# Where does the crossover length of hydrophobic hydration come from?

## Question

I want to estimate the free energy of putting a hard sphere into water at 373 K. One argument makes it proportional to the volume of the sphere, and another makes it proportional to the area. At what radius does the first hand over to the second, and what has that radius to do with the product of surface tension and compressibility? May I use the bulk compressibility, and does the solvation entropy change sign there? I would like to see two independent derivations, with the assumptions of each spelled out.

## Answer

The volume cost and the area cost are equal at the radius

$$R^*=6\gamma\,\kappa_{\rm eff},\qquad \kappa_{\rm eff}=\frac{s^2}{\rho^2 v\,k_BT}.\tag{1}$$

Here $\gamma$ is the liquid–vapour surface tension, $\rho$ the number density of the liquid, $v=4\pi R^3/3$ the volume of the sphere, and $s^2$ the variance of the number of molecules in such a volume of the pure liquid. For a large sphere $\kappa_{\rm eff}$ tends to the isothermal compressibility $\kappa_T$, and with that value $R^*$ is six times the Egelstaff–Widom length $\gamma\kappa_T$.

### Conventions

The solvent is a classical liquid at temperature $T$, held at a fixed chemical potential and at coexistence with its vapour. The two phases therefore have equal pressures. The density of the vapour is set to zero.

The solute is a fixed sphere that excludes the centres of the solvent molecules from a region of radius $R$ and has no other interaction with them. Its solvation free energy $\mu$ is the rise in the grand potential of the solvent when this exclusion is imposed. Each route gives one form of $\mu$ for small spheres and one for large spheres, and $R^*$ is defined as the radius at which the two forms are equal.

### Route 1: counting molecules in a probe volume

**Insertion as a probability.** Draw an imaginary sphere of volume $v$ in the pure liquid, and let $P_N$ be the probability that it contains $N$ centres. The grand partition function with the solute present is the sum over those configurations of the pure liquid that have $N=0$, with unchanged weights. The ratio of the partition functions with and without the solute is thus $P_0$, and

$$\mu=-k_BT\ln P_0 .\tag{2}$$

**The first two moments.** The mean occupation is $\bar N=\rho v$. The number of ordered pairs of distinct molecules in the sphere is $N(N-1)$, and the pair density is $\rho^2[1+h(r)]$, where $h$ is the total correlation function. Integrating the pair density over the sphere and subtracting $\bar N^2$ from $\langle N^2\rangle$ gives

$$s^2=\rho v+\rho^2\int_v\!\int_v h(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r' .\tag{3}$$

At a fixed separation $r\le 2R$, the remaining integral is the overlap volume of two spheres whose centres are $r$ apart. This overlap consists of two caps:

$$2\int_{r/2}^{R}\pi(R^2-z^2)\,dz=v\left(1-\frac{3r}{4R}+\frac{r^3}{16R^3}\right).$$

Hence

$$\frac{s^2}{\rho v}=1+4\pi\rho\int_0^{2R}r^2h(r)\left(1-\frac{3r}{4R}+\frac{r^3}{16R^3}\right)dr .\tag{4}$$

For absolutely integrable $h$, the right side tends to $1+\rho\int h\,d^3r$ as $R\to\infty$. By the compressibility equation this limit equals $\rho k_BT\kappa_T$, which proves that $\kappa_{\rm eff}\to\kappa_T$.

**Emptying by a Gaussian fluctuation.** Assume that $P_N$ is the Gaussian with these two moments all the way down to $N=0$:

$$P_N=\frac{1}{\sqrt{2\pi s^2}}\exp\left[-\frac{(N-\bar N)^2}{2s^2}\right].$$

Equation (2) then gives

$$\frac{\mu}{k_BT}=\frac{\rho^2v^2}{2s^2}+\frac12\ln(2\pi s^2).\tag{5}$$

Keep the exponent and drop the logarithm, whose effect is computed below. With the definition of $\kappa_{\rm eff}$ in (1), the Gaussian branch is

$$\mu_G=\frac{k_BT\rho^2v^2}{2s^2}=\frac{v}{2\kappa_{\rm eff}}=\frac{2\pi R^3}{3\kappa_{\rm eff}} .\tag{6}$$

It is proportional to the volume to the extent that $\kappa_{\rm eff}$ is constant.

**Emptying by a bubble.** The sphere is also empty when a vapour bubble covers it. By Einstein's fluctuation formula, the probability of a bubble is $\exp(-W/k_BT)$ up to a prefactor, where $W$ is the reversible work of forming it. For a sharp interface with the planar tension, $W$ is $\gamma$ times the area, plus the volume times the pressure difference between the bulk phases. The second term vanishes at coexistence.

A bubble that covers the sphere has a volume of at least $v$, so by the isoperimetric inequality its area is at least $4\pi R^2$. The most probable such bubble is the sphere itself. Dropping the prefactor again, we obtain the interface branch

$$\mu_I=4\pi\gamma R^2 .\tag{7}$$

**The crossing.** Treat the two mechanisms as alternatives whose probabilities add:

$$P_0=e^{-\mu_G/k_BT}+e^{-\mu_I/k_BT}.$$

A sum of two positive terms lies between the larger term and twice that term. So $\mu$ lies within $k_BT\ln2$ of the lower branch. The ratio of the branches is

$$\frac{\mu_G}{\mu_I}=\frac{R}{6\gamma\kappa_{\rm eff}},\tag{8}$$

and setting it to one gives (1). The Gaussian fluctuation is the cheaper mechanism when $R<6\gamma\kappa_{\rm eff}$, and the bubble is cheaper when $R>6\gamma\kappa_{\rm eff}$. The factor 6 is the 2 of the Gaussian exponent times the 3 in the ratio $R/3$ of volume to area.

### Route 2: minimising a density functional

This route works with mean density profiles $n(\mathbf r)$ and uses no probability distribution. By the variational principle of classical density functional theory, the equilibrium profile minimises a grand potential functional $\Omega[n]$. Thus $\mu$ is the minimum of $\Delta\Omega=\Omega[n]-\Omega[\rho]$ over profiles that vanish inside the sphere and tend to $\rho$ far away.

**Small spheres.** Write $n=\rho+\delta n$. The uniform liquid is a stationary point, so the expansion of $\Delta\Omega$ starts at second order. Truncate it there:

$$\Delta\Omega=\frac12\int\!\!\int\delta n(\mathbf r)\,K(|\mathbf r-\mathbf r'|)\,\delta n(\mathbf r')\,d^3r\,d^3r' .$$

With the convention $\hat K(q)=\int K(r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, assume $\hat K(q)>0$, which makes the liquid stable against small density waves.

A uniform change of density identifies $\hat K(0)$ with $f''(\rho)$, where $f$ is the Helmholtz free energy per volume. The pressure is $p=\rho f'-f$, so $dp/d\rho=\rho f''$ and $\hat K(0)=1/(\rho^2\kappa_T)$. Define a compressibility for each wavenumber by

$$\kappa(q)=\frac{1}{\rho^2\hat K(q)},\qquad \kappa(0)=\kappa_T .$$

Let $\theta(\mathbf r)$ be one inside the sphere and zero outside. Replace the condition that $n$ vanish at each interior point by the single condition that the sphere have no net content:

$$\int\theta\,\delta n\,d^3r=-\rho v .$$

With a Lagrange multiplier $u$, stationarity requires $K*\delta n=-u\theta$, where the star denotes convolution. The solution is $\delta n=-u\,\chi*\theta$, where $\chi$ is the inverse kernel, with $\hat\chi=\rho^2\kappa(q)$. The constraint fixes the multiplier:

$$u=\frac{\rho v}{C},\qquad C=\int\theta\,(\chi*\theta)\,d^3r .$$

Because $K$ is positive, this stationary point is the minimum. Its value is

$$\Delta\Omega=\frac12u^2C=\frac{\rho^2v^2}{2C}=\frac{v}{2\bar\kappa},\qquad \bar\kappa\equiv\frac{C}{\rho^2v}.\tag{9}$$

To evaluate $\bar\kappa$, use the transform of the sphere, $\hat\theta=4\pi R^2j_1(qR)/q$, with $j_1(x)=(\sin x-x\cos x)/x^2$. Parseval's theorem gives

$$C=\frac{\rho^2}{2\pi^2}\int_0^\infty q^2\hat\theta^2\kappa(q)\,dq=8\rho^2R^4\int_0^\infty j_1^2(qR)\,\kappa(q)\,dq .$$

Substituting $x=qR$ and dividing by $\rho^2v$, we find

$$\bar\kappa=\frac6\pi\int_0^\infty j_1^2(x)\,\kappa(x/R)\,dx .\tag{10}$$

Since $\int_0^\infty j_1^2\,dx=\pi/6$, this is a weighted average of $\kappa(q)$, in which the scale of the wavenumbers is set by $1/R$. For bounded, continuous $\kappa(q)$ it tends to $\kappa_T$ as $R\to\infty$.

**Large spheres.** A positive quadratic functional has a single minimum, so it contains no vapour phase. For large spheres adopt instead the square-gradient form

$$\Delta\Omega=\int\left[w(n)+\frac m2|\nabla n|^2\right]d^3r ,$$

with a constant $m>0$. Coexistence means that the continuous function $w$ vanishes at $n=0$ and at $n=\rho$; it is positive elsewhere.

Along any line with coordinate $z$, the inequality of the arithmetic and geometric means gives

$$w+\frac m2\left(\frac{dn}{dz}\right)^2\ge\sqrt{2mw}\,\left|\frac{dn}{dz}\right| ,$$

with equality when $m(dn/dz)^2/2=w$. A planar profile that obeys this last equation therefore has the least cost per area among those that run from $0$ to $\rho$. That cost is the surface tension:

$$\gamma=\int_0^\rho\sqrt{2m\,w(n)}\,dn .\tag{11}$$

Around the solute, the density rises from $0$ to $\rho$ along each outward ray. The volume element carries a factor $r^2\ge R^2$, and angular gradients add a non-negative amount. Applying the inequality ray by ray gives $\mu\ge4\pi\gamma R^2$.

For an upper bound, take any $\varepsilon>0$ and cut off the tails of the planar profile so that it has a finite width $L$ and costs less than $\gamma+\varepsilon$ per area. Place this profile between the radii $R$ and $R+L$ as a trial function. Then

$$4\pi\gamma R^2\le\mu\le4\pi(\gamma+\varepsilon)(R+L)^2 .\tag{12}$$

Letting $R\to\infty$ and then $\varepsilon\to0$ proves that $\mu/4\pi R^2\to\gamma$.

**The crossing.** Equating (9) to this limiting form gives $2\pi R^3/3\bar\kappa=4\pi\gamma R^2$, or

$$R^*=6\gamma\bar\kappa .\tag{13}$$

**The meaning of $\gamma\kappa_T$.** Choose for $w$ two parabolas, each with the curvature $1/(\rho^2\kappa_T)$ of the liquid:

$$w(n)=\frac{\min[n^2,(\rho-n)^2]}{2\rho^2\kappa_T}.$$

The planar profile then approaches each bulk density exponentially, with decay length $\xi=\rho\sqrt{m\kappa_T}$. Equation (11) gives $\gamma=\xi/4\kappa_T$. For this choice the Egelstaff–Widom length is a quarter of the decay length of the interface, and $6\gamma\kappa_T=3\xi/2$.

### The two results are the same length

Route 1 contains a variance and Route 2 a stiffness. To connect them, write the kernel in terms of the direct correlation function $c$, as $\hat K=k_BT(1/\rho-\hat c)$. The Ornstein–Zernike equation for a uniform fluid gives the structure factor as $S(q)=1+\rho\hat h=1/(1-\rho\hat c)$. It follows that

$$\kappa(q)=\frac{S(q)}{\rho k_BT},\qquad \chi(\mathbf r)=\frac{\rho\,\delta(\mathbf r)+\rho^2h(r)}{k_BT}.$$

Inserting this $\chi$ into $C$ and comparing with (3) gives $C=s^2/k_BT$. Hence $\bar\kappa=\kappa_{\rm eff}$, and (13) is (1).

### Numbers for a model of water at 373 K

Take a model liquid with the assumed round parameters $\rho$ = 32 nm⁻³, $\gamma$ = 0.06 N/m and $\kappa_T$ = 0.5 GPa⁻¹. All the numbers below belong to this model. An ideal gas of the same density would have the compressibility $\kappa_{\rm id}=1/\rho k_BT$ = 6.07 GPa⁻¹, so $S_0\equiv S(0)=\kappa_T/\kappa_{\rm id}$ = 0.0824.

**With the bulk compressibility.** The Egelstaff–Widom length is 0.030 nm, and the crossover lies at $R_0=6\gamma\kappa_T$ = 0.18 nm.

A sphere of radius $R_0$ holds on average $\bar N$ = 0.782 molecules, and the bulk formula assigns it the variance $S_0\bar N$ = 0.064. But an integer obeys $N^2\ge N$, so $s^2\ge\bar N(1-\bar N)$ = 0.17. The bulk value violates this bound. It cannot be the variance at the radius that it predicts, and we need (4) at finite $R$.

**With a microscopic variance.** Assume the correlation hole $h=-1$ for $r<\lambda$ and $h=0$ beyond. The compressibility equation fixes its radius:

$$\frac{4\pi}{3}\rho\lambda^3=1-S_0 ,$$

so $\lambda$ = 0.190 nm. The structure factor is $S(q)=1-3(1-S_0)j_1(q\lambda)/q\lambda$. Since $3j_1(x)/x\le1$, we have $S(q)\ge S_0>0$, as Route 2 requires.

For $R\ge\lambda/2$ the integral in (4) runs over the whole hole and gives

$$\kappa_{\rm eff}=(1-\phi)\,\kappa_T+\phi\,\kappa_{\rm id},\qquad \phi=\frac{9\lambda}{16R}-\frac{\lambda^3}{32R^3}.\tag{14}$$

The weight $\phi$ falls monotonically from $7/8$ at $R=\lambda/2$ to zero at infinity. A finite sphere is therefore softer than the bulk liquid. At a probe radius $R_p$ = 0.3 nm, equation (14) gives $\kappa_{\rm eff}$ = 2.44 GPa⁻¹, and numerical integration of (10) gives $\bar\kappa$ = 2.44 GPa⁻¹.

Equation (1) can now be used in two ways. Freezing $\kappa_{\rm eff}$ at $R_p$ extrapolates the cost per volume of that small solute until it meets the area law. Evaluating $\kappa_{\rm eff}$ at $R^*$ itself locates the crossing of the two full curves.

| Choice of $\kappa_{\rm eff}$ | $\kappa_{\rm eff}$ (GPa⁻¹) | $6\gamma\kappa_{\rm eff}$ (nm) |
|---|---|---|
| Bulk value | 0.5 | 0.18 |
| Evaluated at the crossing | 1.56 | 0.56 |
| Frozen at $R_p$ | 2.44 | 0.88 |

Both microscopic choices move the length from $R_0$ towards 1 nm. From here on, $R^*$ means the self-consistent crossing in the middle row.

How does the choice of $\kappa_{\rm eff}$ move the radius at which the bubble becomes the cheaper mechanism? The figure shows the Gaussian cost per area, $\mu_G/4\pi R^2=R/6\kappa_{\rm eff}$, for the three choices in the model at 373 K, together with the interface cost $\gamma$ = 0.06 N/m. The bulk line reaches $\gamma$ already at 0.18 nm and the line frozen at $R_p$ = 0.3 nm only at 0.88 nm, while the full curve from (14), which rises more steeply because $\kappa_{\rm eff}$ falls as the sphere grows, crosses between them at $R^*$ = 0.56 nm.

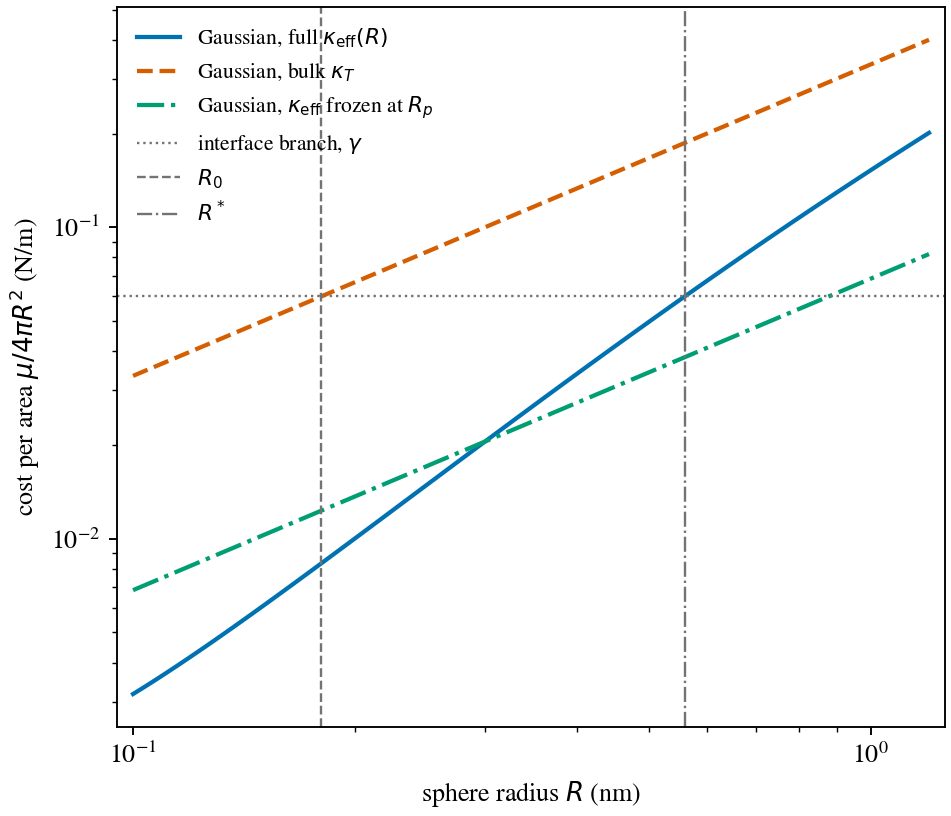

That crossing is unique for $R\ge\lambda/2$, because the ratio (8) starts below one and increases without bound. If the $\lambda^3$ term of $\phi$ is omitted, (1) becomes a quadratic equation, with the positive root

$$R^*\simeq3\gamma\kappa_T+\sqrt{9\gamma^2\kappa_T^2+\tfrac{27}{8}\gamma\lambda(\kappa_{\rm id}-\kappa_T)} .$$

This gives 0.561 nm, against 0.560 nm from the full equation.

### The sign of the solvation entropy

Define the solvation entropy as $\Sigma=-d\mu/dT$, taken at fixed $R$ along the coexistence curve. From (6) and (7),

$$\Sigma_G=\mu_G\,\frac{d\ln\kappa_{\rm eff}}{dT},\qquad \Sigma_I=-\mu_I\,\frac{d\ln\gamma}{dT}.\tag{15}$$

The entropy of the lower branch thus changes from negative to positive at $R^*$ if both $\kappa_{\rm eff}$ and $\gamma$ decrease on heating.

Write $a=-d\ln\rho/dT$ and $b=d\ln\kappa_T/dT$. Differentiating (14) and the condition that fixes $\lambda$ gives

$$\frac{d\kappa_{\rm eff}}{dT}=(1-\phi)\kappa_Tb+\phi\,\kappa_{\rm id}\left(a-\frac1T\right)+(\kappa_{\rm id}-\kappa_T)\frac{d\phi}{dT},$$

$$\frac{d\phi}{dT}=\left(\frac{3\lambda}{16R}-\frac{\lambda^3}{32R^3}\right)\left[a-\frac{S_0}{1-S_0}\left(b-a+\frac1T\right)\right].$$

Assume for the model $a$ = 0.0007 K⁻¹, $b$ = 0.003 K⁻¹ and $-d\gamma/dT$ = 0.0002 N/(m K). The second term of $d\kappa_{\rm eff}/dT$ is then negative, and at $R^*$ it outweighs the other two.

At the crossing both branches cost 45.9 $k_BT$, but their entropies are $\Sigma_G/k_B$ = −10.7 and $\Sigma_I/k_B$ = 57.1. The entropy of the model therefore changes sign there. With the bulk compressibility, (15) would give $\Sigma_G=b\mu_G>0$ and no change of sign. In this model the negative entropy of small solutes comes from the finite-size part of the variance.

### What each route assumes

**Both routes** take a hard spherical solute without attractions, a classical solvent at coexistence and a vapour of zero density. Both use the planar tension down to $R^*$, without a curvature correction. The length they give is the intersection of two limiting forms.

**Route 1** rests on these premises:

- The number distribution is Gaussian down to $N=0$. At the model's crossing, that point lies 9.6 standard deviations below the mean.
- Prefactors of the probabilities are dropped. At the model's crossing the logarithm in (5) is 1.8, against 45.9 for the first term. Keeping it moves the crossing from 0.560 nm to 0.546 nm.
- The bubble has a sharp surface, and its tension $\gamma$ is supplied from outside the derivation.
- The two mechanisms contribute additively to $P_0$. This premise is what selects the lower branch.

**Route 2** rests on these:

- For small spheres, the functional is truncated at second order with a positive kernel, although the mean density change inside the sphere is $-\rho$.
- The exclusion is imposed on the integrated density. Any profile that vanishes throughout the sphere meets this condition, so (9) is a lower bound on the minimum of the same quadratic functional under pointwise exclusion.
- For large spheres, the functional has the square-gradient form. The area law then follows from (12), and $\gamma$ follows from $w$ and $m$ through (11).
- The quadratic and square-gradient forms are separate approximations, each assigned to its own range of sizes. The square-gradient form cannot supply the small-sphere branch, since it obeys $\mu\ge4\pi\gamma R^2$ at every radius, whereas (9) lies below that value for $R<6\gamma\bar\kappa$.